OPTIMUM SPACER LENGTH: COMMENTS ON THE RESULT

The statement. Let the delay depend on the spacer length s > 0 as
τ(s) = (C₀ + a/s)(R₀ + r s),
where C₀, R₀, a and r are positive and independent of s. The delay is least at
s* = √(a R₀/(r C₀)),
and its least value is
τ* = (√(R₀C₀) + √(a r))².
The length s is the distance from a gate side wall to the facing source or drain contact. It is the same on both sides of the gate, and it is also the length of fin between gate and contact.

Comment 1, on “the delay”

Problem 1. A driver transistor charges a node that includes the gate of a second transistor. Model the driver as a resistance R between the supply voltage V_s and the node. The node's charge is Q = C V + constant, where V is the node voltage and V = 0 at time t = 0. Find the time to half swing, and show that the choice of threshold does not affect the best s.

Solution. The current through R supplies the charge, so
C dV/dt = (V_s − V)/R.
With V(0) = 0 this gives
V(t) = V_s [1 − exp(−t/(RC))].
Half swing, V = V_s/2, is reached at t = RC ln 2. A threshold at the fraction f of the supply, 0 < f < 1, is reached at t = RC ln[1/(1 − f)].

The logarithm is positive and free of s. Multiplying a function by a positive constant leaves its minimiser in place, so every such threshold has the same best s. The delay is therefore defined here as τ = RC, without the logarithm.

R belongs to the driver and C to the node it charges. The two can be written as functions of one s because the driver and the driven transistor are taken to have the same spacer length.

Comment 2, on “a/s”

Problem 2. Three pairs of facing plates touch the node: the driven gate with its source contact, the driven gate with its drain contact, and the driver's drain contact with the driver's gate. Each pair has area A, distance s and a filling of relative permittivity κ, with a uniform field between the plates. The driven source and the driver's gate stay at fixed potentials during the transition. The driven drain follows the node as V_D = V_D0 − m V, with a constant m ≥ 0. Find a. Then express A through the dimensions of a fin transistor.

Solution. A voltage difference ΔV across one pair gives the field ΔV/s and the plate charge C₁ΔV, with C₁ = κε₀A/s. The charge on the node's three plates is
Q₁ = C₁(V − V_S) + C₁(V − V_D0 + m V) + C₁(V − V_G),
where V_S is the potential of the driven source and V_G that of the driver's gate. Its slope is
dQ₁/dV = C₁[1 + (1 + m) + 1] = (3 + m) κε₀A/s.
Hence
a = (3 + m) κε₀A.

A drain that stands still (m = 0) gives the factor 3, one for each pair. A drain that falls by as much as the gate rises (m = 1) gives 4, because the voltage across that pair changes by twice the node's swing.

All other contributions to dQ/dV are taken to be independent of s and are collected in C₀. They come from the gate over the channel and from the wire.

For the area, consider one fin of width w and height h in an array of pitch p. The gate has height H above the isolation and fills the pitch, except where the fin passes through it. With the thickness of the gate oxide left out and the contact covering the same outline,
A = p H − w h.

Comment 3, on “r s”

Problem 3. The driver's current I flows through the fin under both of its spacers. The fin there has uniform resistivity ρ, and the current density is uniform over the cross-section w h. Find r, and state what belongs in R₀.

Solution. The current density is I/(w h), so the field along the fin is ρI/(w h). Over the length s the voltage drop is ρ s I/(w h), which is a resistance ρ s/(w h). The source-side and drain-side pieces carry the same current and add in series:
r s = 2ρ s/(w h), so r = 2ρ/(w h).

R₀ is the rest of the driver's path, namely its channel and its contacts, under the premise that neither depends on s. Voltage drops inside the driven transistor's fin are left out of the model.

The two coefficients react to the fin in different ways. A larger w h lowers r in inverse proportion. It lowers A, and with it a, by the added cross-section alone, if p and H are held fixed.

Comment 4, on “is least”

Problem 4. Prove the statement without differentiation, so that the minimum is seen to hold over all s > 0 and to be unique.

Solution. Multiply out:
τ(s) = R₀C₀ + a r + r C₀ s + a R₀/s.
The first two terms are free of s. The last two are positive and have a product free of s, namely a r R₀C₀. For positive X and Y,
X + Y = (√X − √Y)² + 2√(XY).
Put X = r C₀ s and Y = a R₀/s:
τ(s) = R₀C₀ + a r + 2√(a r R₀C₀) + [√(r C₀ s) − √(a R₀/s)]².
The first three terms form a perfect square, so
τ(s) = (√(R₀C₀) + √(a r))² + [√(r C₀ s) − √(a R₀/s)]².

The bracket squared is never negative. It vanishes when r C₀ s = a R₀/s, that is, when s² = a R₀/(r C₀). This has one positive root, s*. The remaining term is τ*, which proves both halves of the statement.

The term a r deserves notice. It is the product of the fringe capacitance a/s and the access resistance r s, in which s cancels. It has no influence on s*, but it is part of τ*. Dropping it from the product would leave the best length right and the least delay too small by a r.

Comment 5, on what is balanced at s*

Problem 5. At the best length, is the fringe capacitance equal to C₀? Is the access resistance equal to R₀? Find the relation that does hold.

Solution. Define the pure number
g = √(a r/(R₀C₀)).
Insert s* into the two ratios:
(a/s*)/C₀ = (a/C₀) √(r C₀/(a R₀)) = g,
r s*/R₀ = (r/R₀) √(a R₀/(r C₀)) = g.
The two additions are equal as fractions of their own fixed parts. They equal the fixed parts themselves in the case g = 1, that is, a r = R₀C₀.

The totals at the optimum are
C = C₀(1 + g), R = R₀(1 + g), τ* = R₀C₀(1 + g)².
The spacer thus multiplies the capacitance and the resistance by the same factor.

The same balance follows from relative slopes. Since ln τ = ln C + ln R, the slope of ln τ vanishes where
r/(R₀ + r s) = (a/s²)/(C₀ + a/s).
Multiplying by both denominators and by s² gives r C₀ s² + a r s = a R₀ + a r s, and so r C₀ s² = a R₀ again. At s* a small lengthening raises R by the same fraction by which it lowers C.

Comment 6, on “C₀, R₀, a and r” per fin or per transistor

Problem 6. The driver and the driven transistor each have N equal fins in parallel. Let C_g be the fixed capacitance per fin and C_w that of a wire whose length does not depend on N. Let a, r and R₀ be values per fin. Find the best spacer length.

Solution. Parallel fins divide resistances and multiply capacitances. The transistor's values are R₀/N, r/N and N a, with the fixed capacitance N C_g + C_w. Hence
s* = √[N a (R₀/N) / ((r/N)(N C_g + C_w))] = √[a R₀/(r (C_g + C_w/N))].

Without the wire, N cancels, and values per fin give the same length as values per transistor. With the wire, the proper fixed capacitance per fin is C₀ = C_g + C_w/N. It falls as N grows, so the best spacer becomes longer. A per-fin calculation is therefore consistent if the wire's capacitance is shared out among the fins.

Comment 7, on lengths other than s*

Problem 7. The spacer is made with length s = u s*. Find the relative excess of the delay, the range of u for which it stays within a tolerance δ > 0, and the best choice when s is confined to an interval that does not contain s*.

Solution. With s = u s*, the two terms that depend on s become r C₀ s = R₀C₀ g u and a R₀/s = R₀C₀ g/u. The square of Problem 4 is then R₀C₀ g (√u − 1/√u)², and
τ/τ* = 1 + [g/(1 + g)²] (√u − 1/√u)².
Replacing u by 1/u changes nothing: a spacer of twice the best length costs as much as one of half the best length.

For the tolerance set (√u − 1/√u)² = q with q = δ(1 + g)²/g. Expanding the square gives u + 1/u = 2 + q, a quadratic equation with the roots
u± = 1 + q/2 ± √(q + q²/4).
Their product is 1. The permitted range runs from u₋ to u₊, and s* is the geometric mean of its ends. The arithmetic mean of the ends is s*(1 + q/2), which is longer than s*. So s* lies closer to the short end.

For a confined length, note that √u − 1/√u increases with u and vanishes at u = 1. Its square therefore falls for u < 1 and rises for u > 1. If the whole interval lies on one side of s*, the best permitted length is the end nearest to s*.

Comment 8, on a reduced coefficient a

Problem 8. A filling of lower permittivity changes a to k a, with 0 < k < 1, while C₀, R₀ and r stay the same. Split the saving in delay into a part gained at the old length and a part gained by choosing the length anew.

Solution. Let s* and g be the values before the change. The new best length is √k s*, and the new value of g is √k g. At the old length the new filling gives
τ_keep = R₀C₀(1 + k g)(1 + g),
since the fringe ratio falls to k g while the resistance ratio stays g. At the new best length
τ_new = R₀C₀(1 + √k g)².
The two savings are
τ* − τ_keep = R₀C₀ g (1 + g)(1 − k),
τ_keep − τ_new = R₀C₀ g (1 + k − 2√k) = R₀C₀ g (1 − √k)².
In the second line the terms k g² have cancelled. The ratio of the second saving to the first is
(1 − √k)/[(1 + √k)(1 + g)],
which is less than 1. The filling at the old length thus contributes the larger part for every k between 0 and 1.

At the new best length the fringe capacitance is k a/(√k s*) = √k a/s*. It has fallen by the factor √k, not k. The rest of the benefit has been exchanged for a lower access resistance, which has also fallen by √k.

Comment 9, on an air spacer that is partly solid

Problem 9. The air gap is bounded by solid liners of total thickness t and relative permittivity κ_l > 1, measured along s. The remaining thickness s − t is air of relative permittivity 1. The fringe capacitance is no longer of the form a/s. Find the best length.

Solution. The liner surfaces are parallel to the plates, so the displacement is the same in every layer and the voltages add. The plate distance s is replaced by the equivalent air distance
(s − t) + t/κ_l = s − d, with d = t(1 − 1/κ_l).
With the coefficient a for pure air,
τ = [C₀ + a/(s − d)](R₀ + r s).
Put x = s − d. The second factor becomes (R₀ + r d) + r x, and τ has the form of the original statement in x, with R₀ replaced by R₀ + r d. Hence
s*_l = d + √[a(R₀ + r d)/(r C₀)],
τ*_l = [√((R₀ + r d)C₀) + √(a r)]².
The result applies if s*_l ≥ t, so that the liners fit. If s*_l < t, Problem 7 applied to x shows that s = t is the best permitted length.

Both values exceed those of the bare air gap, since d > 0. The liner acts as an added fixed resistance r d.

Comment 10, on the use of the result

Problem 10. Apply the result to a model fin transistor, first with solid spacers and then with air spacers. Give the best lengths, the delays, the two parts of the saving, the range of lengths that keeps the delay within 1 percent of its least value, and the effect of a liner.

The parameters are assumed, and values are per fin:
fin width w = 6 nm, fin height h = 50 nm;
fin pitch p = 30 nm, gate height H = 80 nm;
resistivity under the spacer ρ = 0.001 Ω cm;
fixed resistance R₀ = 5000 Ω, fixed capacitance C₀ = 0.1 fF;
drain factor m = 1;
relative permittivity of the solid spacer κ = 5, that of air set to 1;
liner thickness t = 2 nm in total, liner permittivity κ_l = 4.

Solution. The coefficients come first. The plate area of Problem 2 is A = p H − w h = 2100 nm². For air,
a = (3 + m) ε₀A = 0.0744 fF nm,
and for the solid spacer a = 0.372 fF nm. The reduction factor is k = 1/κ = 0.200. Problem 3 gives r = 2ρ/(w h) = 66.7 Ω/nm.

The solid spacer has
g = 0.223, s* = 16.7 nm, τ* = 0.7475 ps.

Air at this same length gives τ = 0.6386 ps.

Air at its own best length gives
g = 0.0996, s* = 7.47 nm, τ* = 0.6045 ps.

The change of filling at the old length saves 0.109 ps, and the shorter spacer saves a further 0.0340 ps. The floor set by the fixed parts is R₀C₀ = 0.500 ps, which no spacer in this model can undercut.

The air curve has its minimum at a shorter spacer length than the solid curve. Plotted is the delay τ(s) for the two fillings, with R₀ = 5000 Ω, C₀ = 0.1 fF and r = 66.7 Ω/nm held fixed, and the vertical lines mark the two best lengths. The first saving is the drop from the solid to the air curve at the solid spacer's best length, and the second is the smaller descent along the air curve to its minimum.

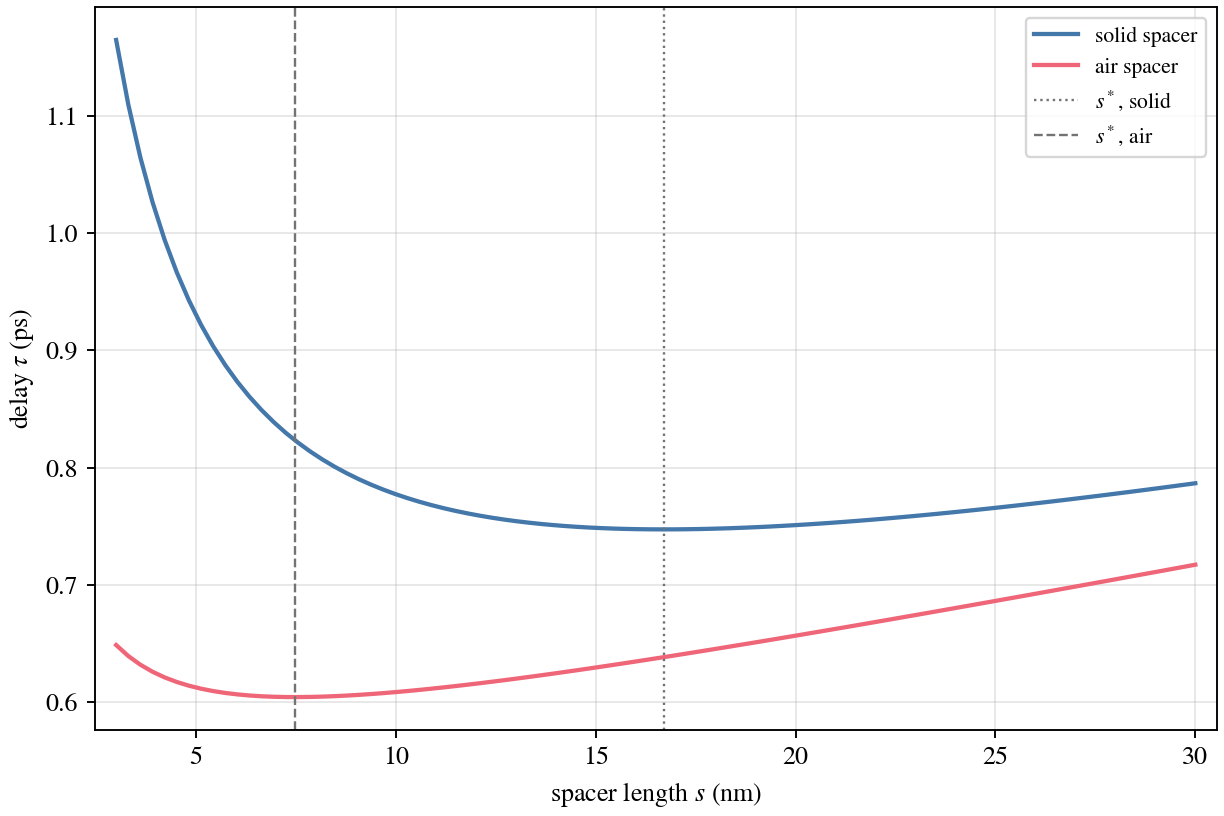

The balance of Problem 5 can be read off for the air spacer. The fringe capacitance is a/s* = 0.00996 fF and the access resistance is r s* = 498 Ω. Each is the fraction 0.0996 of its fixed part.

For the tolerance, Problem 7 gives q = 0.121, with u₋ = 0.707 and u₊ = 1.41. The air spacer may therefore be between 5.28 nm and 10.6 nm long. The solid spacer's best length lies outside this range, so keeping it would exceed the tolerance.

With the liner, d = 1.50 nm. The best total length becomes 9.04 nm, and the delay 0.6155 ps. This length exceeds t, so the liners fit and the formula of Problem 9 applies.

In this model the air-spacer transistor should thus be given a spacer of 7.47 nm if the gap is bare and of 9.04 nm if it is lined, in place of the 16.7 nm that suit the solid filling.